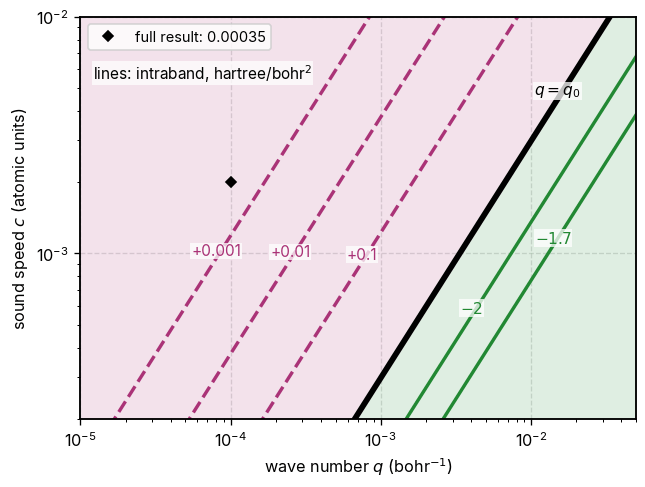

The lines show how a long acoustic wave shifts an electron level at second order, per mean-square ion displacement. The level is the minimum of the lowest band in a one-dimensional model crystal of Gaussian wells. Atomic units are used, with $\hbar=1$.

**Two energies.** Scattering within the band costs the electron a recoil energy $q^2/2m^*$, where $m^*$ is the effective mass. The phonon carries $cq$. They are equal at $q_0=2m^*c$, the black line.

**One ratio.** The wave couples through its strain, with matrix element $\Xi q$, where $\Xi$ is the band-edge shift per unit strain. With equal weights for phonon absorption and emission, the intraband shift is

$$S=-\frac{2m^*\Xi^2}{1-(q_0/q)^2}.$$

Only $q/c$ enters, so every contour climbs one decade in $c$ per decade in $q$, parallel to the black line.

**Two regimes.** In the green region recoil dominates: the electron follows the wave and lowers its energy. Moving right, $S$ weakens towards the static limit $-2m^*\Xi^2$. Across the black line the response changes sign, as in an oscillator driven above its resonance. The divergence on the line itself marks the failure of second-order theory.

Far to the left,

$$S\approx\frac{\Xi^2q^2}{2m^*c^2},$$

so a tenfold change in $S$ takes only half a decade in $q$. This is the spacing of the dashed lines.

**Check it.** Go horizontally from the diamond to the nearest dashed line. Read the factor by which $q$ grows, square it, and multiply by the diamond's value. You should recover the line's label. The diamond also includes the interband and Debye-Waller terms, which nearly cancel at small $q$.

**A new case.** Double $m^*$ and keep $\Xi$ fixed. The black line moves right by a factor of 2, but the dashed lines move by only about $\sqrt2$. Both green contours disappear: the static limit is now about $-3.2$, and every value in the green region must lie below it.